Stress maximum of a heated film with Arrhenius relaxation

STUDENT: An aluminium film on silicon goes into compression when heated, and relaxation removes the stress. What fixes the largest compression?

LECTURER: These premises. Tension is positive, T is absolute temperature and k is Boltzmann's constant. The film is stress-free at T₀ and is heated at a constant rate r = dT/dt > 0. The substrate imposes its own free thermal expansion on the film. The equibiaxial modulus M and the expansion coefficients αf (film) and αs (substrate) are constant, with Δα = αf − αs ≠ 0. The inelastic strain ε* grows linearly with stress:

dε*/dt = σ/(Mτ), τ(T) = τ₀ exp(Q/(kT)), Q > 0.

The film's total in-plane strain equals the substrate's:

αf(T − T₀) + σ/M + ε* = αs(T − T₀).

Differentiating in time and multiplying by M gives

dσ/dt = −MΔα r − σ/τ(T).

STUDENT: Two unknown scales sit in there, M and Δα. Do they influence where the maximum lies?

LECTURER: No. Put σ = −MΔα s, so that s is a stress measured in kelvin. With dσ/dt = r dσ/dT, the factor MΔα cancels:

(1) s′ = 1 − s/(rτ(T)), s(T₀) = 0,

where the prime means d/dT. Multiplying by an integrating factor gives the solution

(2) s(T) = ∫ from T₀ to T of exp[−∫ from x to T of dy/(rτ(y))] dx.

The integrand is positive, so s > 0 for T > T₀. Hence |σ| = M|Δα|s, and for Δα > 0 the stress is compressive.

STUDENT: Then set s′ = 0.

LECTURER: At the first temperature Tₚ where s′ vanishes, equation (1) gives

(3) s(Tₚ) = rτ(Tₚ), |σₚ| = M|Δα| rτ(Tₚ).

STUDENT: A vanishing slope could also be a minimum, or one of several maxima.

LECTURER: Differentiate (1) at a point where s′ = 0. Since τ′ = −Qτ/(kT²),

s″ = sτ′/(rτ²) = −sQ/(kT² rτ) < 0.

Every stationary point is a strict maximum. Two of them would need a minimum in between, so there is at most one, and |σ| falls after it.

STUDENT: Equation (3) is half an answer. It contains Tₚ, which I don't know.

LECTURER: Integrate (1) from T₀ to Tₚ:

(4) s(Tₚ) = (Tₚ − T₀) − L, L = ∫ from T₀ to Tₚ of s/(rτ) dT.

L is the part lost to relaxation on the way up. It is positive, so s(Tₚ) < Tₚ − T₀.

STUDENT: You want to drop L. But at the peak, relaxation exactly balances loading. How can the accumulated loss be small there?

LECTURER: Because, on the way up to Tₚ, the loss per kelvin s/(rτ) is bounded by an exponential that falls off below Tₚ over a width kTₚ²/Q. The accumulated loss is a small part of Tₚ − T₀ when this width is. To derive the bound, note that up to Tₚ the function s rises, so s ≤ s(Tₚ) = rτ(Tₚ), and therefore

L < ∫ from T₀ to Tₚ of τ(Tₚ)/τ(T) dT.

For T ≤ Tₚ,

1/T − 1/Tₚ = (Tₚ − T)/(T Tₚ) ≥ (Tₚ − T)/Tₚ².

With w = kTₚ²/Q this means τ(Tₚ)/τ(T) ≤ exp[−(Tₚ − T)/w]. The integral of this exponential is w[1 − exp(−(Tₚ − T₀)/w)], so L < w. Define

Λ = (Tₚ − T₀)/w = Q(Tₚ − T₀)/(kTₚ²).

Equations (3) and (4) then give

(5) 1 − 1/Λ < rτ(Tₚ)/(Tₚ − T₀) < 1.

For Λ ≫ 1 the ratio tends to 1. The leading-order condition is rτ(T) = T − T₀; call its solution T₁.

STUDENT: You have shown that Tₚ nearly satisfies the equation. I need T₁ to be near Tₚ, which is a different statement.

LECTURER: Then compare the two. The function T − T₀ − rτ(T) increases with T. It is negative at T₀ and, by (5), positive at Tₚ. So T₁ is unique and T₀ < T₁ < Tₚ. Now take

h(T) = ln[(T − T₀)/(rτ(T))], h′(T) = 1/(T − T₀) + Q/(kT²).

Both terms of h′ decrease with T, so between T₁ and Tₚ we have h′ ≥ (1 + Λ)/(Tₚ − T₀). Also h(T₁) = 0, and for Λ > 1 equation (5) gives

h(Tₚ) < ln[Λ/(Λ − 1)] < 1/(Λ − 1).

Dividing the rise of h by its smallest slope,

(6) 0 < (Tₚ − T₁)/(Tₚ − T₀) < 1/(Λ² − 1).

The temperature error, as a fraction of the heating interval, is at most of order 1/Λ².

STUDENT: And the stress error?

LECTURER: The estimate is s₁ = rτ(T₁) = T₁ − T₀. Since τ falls with temperature and T₁ < Tₚ, it lies above s(Tₚ). Since T₁ − T₀ < Tₚ − T₀, equation (5) gives

1 < s₁/s(Tₚ) < Λ/(Λ − 1).

So M|Δα|(T₁ − T₀) is an upper bound on the peak stress, with a relative error of at most order 1/Λ.

STUDENT: All this presumes that a maximum occurs during the ramp.

LECTURER: Here is a sufficient condition. Suppose the ramp reaches a temperature T₂ with

(7) T₂ − T₀ − kT₂²/Q = rτ(T₂).

If s′ were still positive up to T₂, then (1) would give s(T₂) < rτ(T₂). The loss argument, with T₂ in place of Tₚ, would give s(T₂) > T₂ − T₀ − kT₂²/Q = rτ(T₂), a contradiction. A first zero of s′ at T₂ itself is excluded too, because s(T₂) would equal rτ(T₂) while the loss argument makes it larger. Hence T₁ < Tₚ < T₂, and rτ(T₂) < s(Tₚ) < rτ(T₁).

STUDENT: Equation (3) carries a factor r. Does doubling the heating rate double the peak stress?

LECTURER: No, because Tₚ moves up and τ(Tₚ) drops. Take the logarithm of T₁ − T₀ = rτ(T₁) and differentiate with respect to ln r:

d ln(T₁ − T₀)/d ln r = 1 − [Q(T₁ − T₀)/(kT₁²)] d ln(T₁ − T₀)/d ln r.

With Λ₁ = Q(T₁ − T₀)/(kT₁²), the leading-order peak stress therefore obeys

(8) d ln|σ₁|/d ln r = 1/(1 + Λ₁).

Steep activation makes the peak stress insensitive to the rate.

STUDENT: For numbers I need M, and aluminium is a cubic crystal, so a single Young's modulus won't do.

LECTURER: Take a film with its (111) plane parallel to the surface, in-plane strain ε and normal strain εₙ. In the cube axes the strain tensor has equal diagonal entries d = (2ε + εₙ)/3 and equal off-diagonal entries o = (εₙ − ε)/3, so ε = d − o. With B = C₁₁ + 2C₁₂, the stress entries are Bd and 2C₄₄o. The free surface requires zero normal stress, Bd + 4C₄₄o = 0, so o = −Bd/(4C₄₄) and d = 4C₄₄ε/(B + 4C₄₄). The in-plane stress is Bd − 2C₄₄o = (3/2)Bd, which gives

M = 6C₄₄B/(B + 4C₄₄).

STUDENT: Now the film on silicon, heated at 10 K per minute.

LECTURER: Let it start stress-free at T₀ = 300 K and run to 500 K. The compiled values for Al are C₁₁ = 106.75 GPa, C₁₂ = 60.41 GPa and C₄₄ = 28.34 GPa (Blaschke, room temperature). The expansion coefficients are 23.1 ppm/K for Al and 2.6 ppm/K for Si (Kaye and Laby Online, 293 K). Held constant over the ramp, they give M = 114 GPa and Δα = 20.5 ppm/K, so MΔα = 2.33 MPa/K. The relaxation parameters are assumed: Q = 1.0 eV and τ₀ = 10⁻¹⁰ s. The resulting peak belongs to this model.

The steps are:

• Leading order, rτ(T₁) = T₁ − T₀: T₁ = 395.1 K, with a stress magnitude of 221 MPa.
• Upper temperature from (7): T₂ = 396.9 K, which the ramp reaches, so the maximum occurs.
• Numerical solution of (2) and (3): Tₚ = 396.6 K, τ(Tₚ) = 509 s and rτ(Tₚ) = 84.8 K.

The peak stress is σₚ = −MΔα rτ(Tₚ) = −197 MPa, a compression.

How does the film pass from elastic loading to relaxation? The plot shows |σ| against T for T₀ = 300 K, a heating rate of 10 K per minute, Q = 1.0 eV and τ₀ = 10⁻¹⁰ s, both from the full solution (2) and as the smaller of MΔα(T − T₀) and MΔα rτ(T). The full solution first follows the rising elastic line, rounds off below the corner at T₁, and has its maximum where it crosses the falling branch.

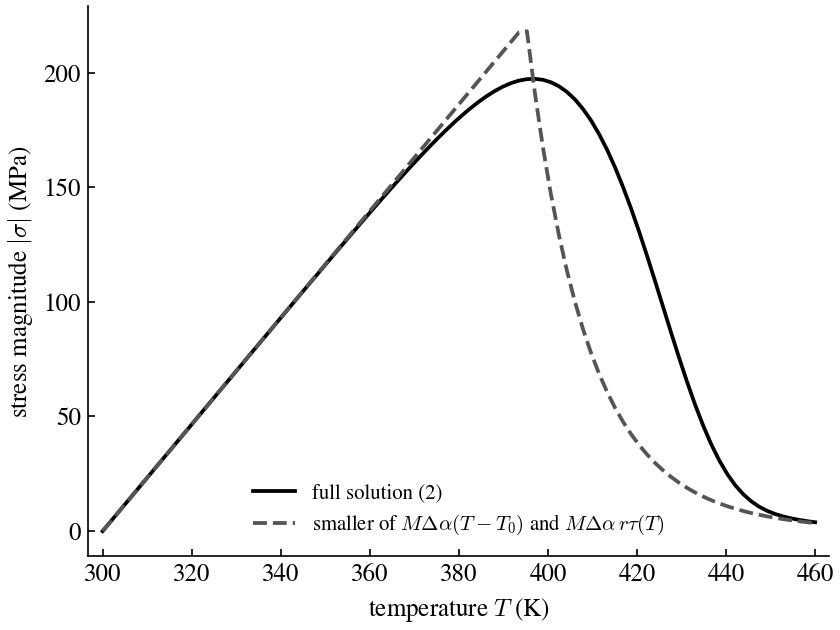

STUDENT: Was the activation steep enough for the shortcut?

LECTURER: Here Λ = 7.13. The shortcut puts the peak 1.5 K too low, and (6) allows at most 1.9 K. It overstates the stress by 12 percent, within the 16 percent allowed by the bound Λ/(Λ − 1). By (8), the leading-order peak stress varies locally as r to the power 0.12.